## Transverse gradient below a split micromagnet

**Premises.** Two nickel bars, infinitely long along $y$, carry uniform magnetisation $M>0$ along $+x$. They fill $x<-a$ and $x>a$ between the heights $z=h$ and $z=h+T$; their outer faces lie at infinity. The MOS dot sits at the origin, and everything outside the bars has permeability $\mu_0$.

**Result.** The gradient $b=\partial B_z/\partial x$ at the dot is

$$b=\frac{\mu_0Ma}{\pi}\left[\frac1{a^2+h^2}-\frac1{a^2+(h+T)^2}\right].$$

For $T\to\infty$ at fixed $h$, it is largest at $a=h$, where $b=\mu_0M/(2\pi h)$.

**Inversion.** Let two devices share $M$, $a$ and $h$ but have thicknesses $T_1<T_2$. With $p_i=T_i(2h+T_i)$, $q=a^2+h^2$ and $r=b_2/b_1$,

$$q=\frac{p_1p_2(r-1)}{p_2-rp_1},\qquad a=\sqrt{q-h^2},\qquad M=\frac{\pi b_1q(q+p_1)}{\mu_0ap_1}.$$

### Problem

Bars lie $h=$ 100 nm above the dot. The gradients below are made for this exercise and rounded to three decimals. Each has an independent standard uncertainty of 0.005 mT/nm; $h$ and $T_i$ are taken as exact. Find $a$ and $M$.

| Device | $T_i$ (nm) | $b_i$ (mT/nm) |
|---|---:|---:|
| 1 | 50 | 0.321 |
| 2 | 300 | 0.805 |

### Proof of the gradient

The surface charge density $\mathbf M\cdot\mathbf n$ is $+M$ at $x=-a$ and $-M$ at $x=a$; it vanishes on the horizontal faces. A line charge $\lambda$ per length gives $\mathbf H=\lambda\boldsymbol\rho/(2\pi\rho^2)$, where $\boldsymbol\rho$ points from the line to the field point. Hence, at $z=0$,

$$B_z(x)=\frac{\mu_0M}{2\pi}\int_h^{h+T}\left[\frac{z'}{(x-a)^2+z'^2}-\frac{z'}{(x+a)^2+z'^2}\right]dz'.$$

Differentiating at $x=0$ gives

$$b=\frac{\mu_0M}{\pi}\int_h^{h+T}\frac{2az'}{(a^2+z'^2)^2}\,dz',$$

which integrates to the stated result. For $T\to\infty$, $b\propto a/(a^2+h^2)$. Its derivative has the sign of $h^2-a^2$, so $a=h$ is the maximum.

### Solution

Since $(h+T_i)^2=h^2+p_i$,

$$b_i=\frac{\mu_0Ma}{\pi}\frac{p_i}{q(q+p_i)},\qquad r=\frac{p_2(q+p_1)}{p_1(q+p_2)}.$$

The second equation is linear in $q$ once multiplied out, which gives the inversion. The data yield $r=$ 2.51, then

- $a=$ 117.6 nm
- $M=$ 472.6 kA/m

These are parameters of the model fitted to invented data, not measured properties of nickel.

### Error propagation

Let $\varepsilon_i=\delta b_i/b_i$. To first order, differentiating $\ln r$ gives

$$\delta q=K(\varepsilon_2-\varepsilon_1),\qquad K=\frac{(q+p_1)(q+p_2)}{p_2-p_1}.$$

From $\delta a=\delta q/(2a)$ and the formula for $M$,

$$\frac{\delta a}{a}=A(\varepsilon_2-\varepsilon_1),\qquad \frac{\delta M}{M}=(1-G)\varepsilon_1+G\varepsilon_2,$$

$$A=\frac K{2a^2},\qquad G=K\left(\frac1q+\frac1{q+p_1}-\frac1{2a^2}\right).$$

Here $A=$ 1.66 and $G=$ 1.53. With $s_i$ the relative standard uncertainty of $b_i$, independence gives

$$\frac{\sigma_a}{a}=A\sqrt{s_1^2+s_2^2},\qquad \frac{\sigma_M}{M}=\sqrt{(1-G)^2s_1^2+G^2s_2^2}.$$

Thus $\sigma_a=$ 3.3 nm and $\sigma_M=$ 6.0 kA/m.

For the inferred $M$, the thick-bar optimum at $a=h$ is 0.945 mT/nm, with standard uncertainty 0.012 mT/nm.

Thicker bars give a larger gradient, and its maximum moves outward to $a=h$ as $T\to\infty$. The curves show $b$ against the half-gap $a$ for the two device thicknesses and the thick-bar limit, with $h=$ 100 nm and the inferred $M=$ 472.6 kA/m held fixed.

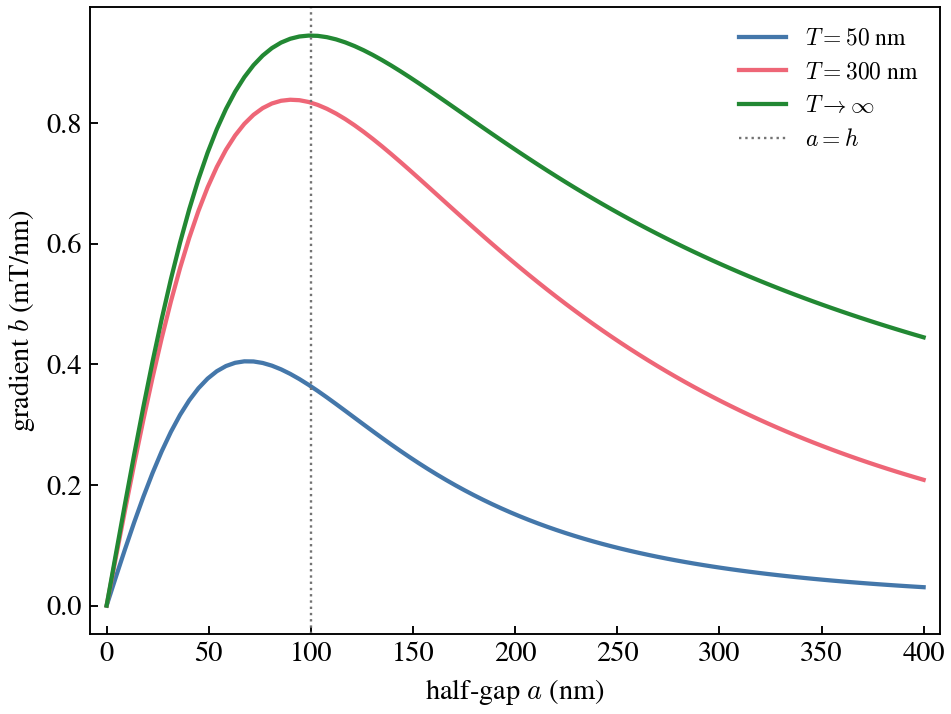

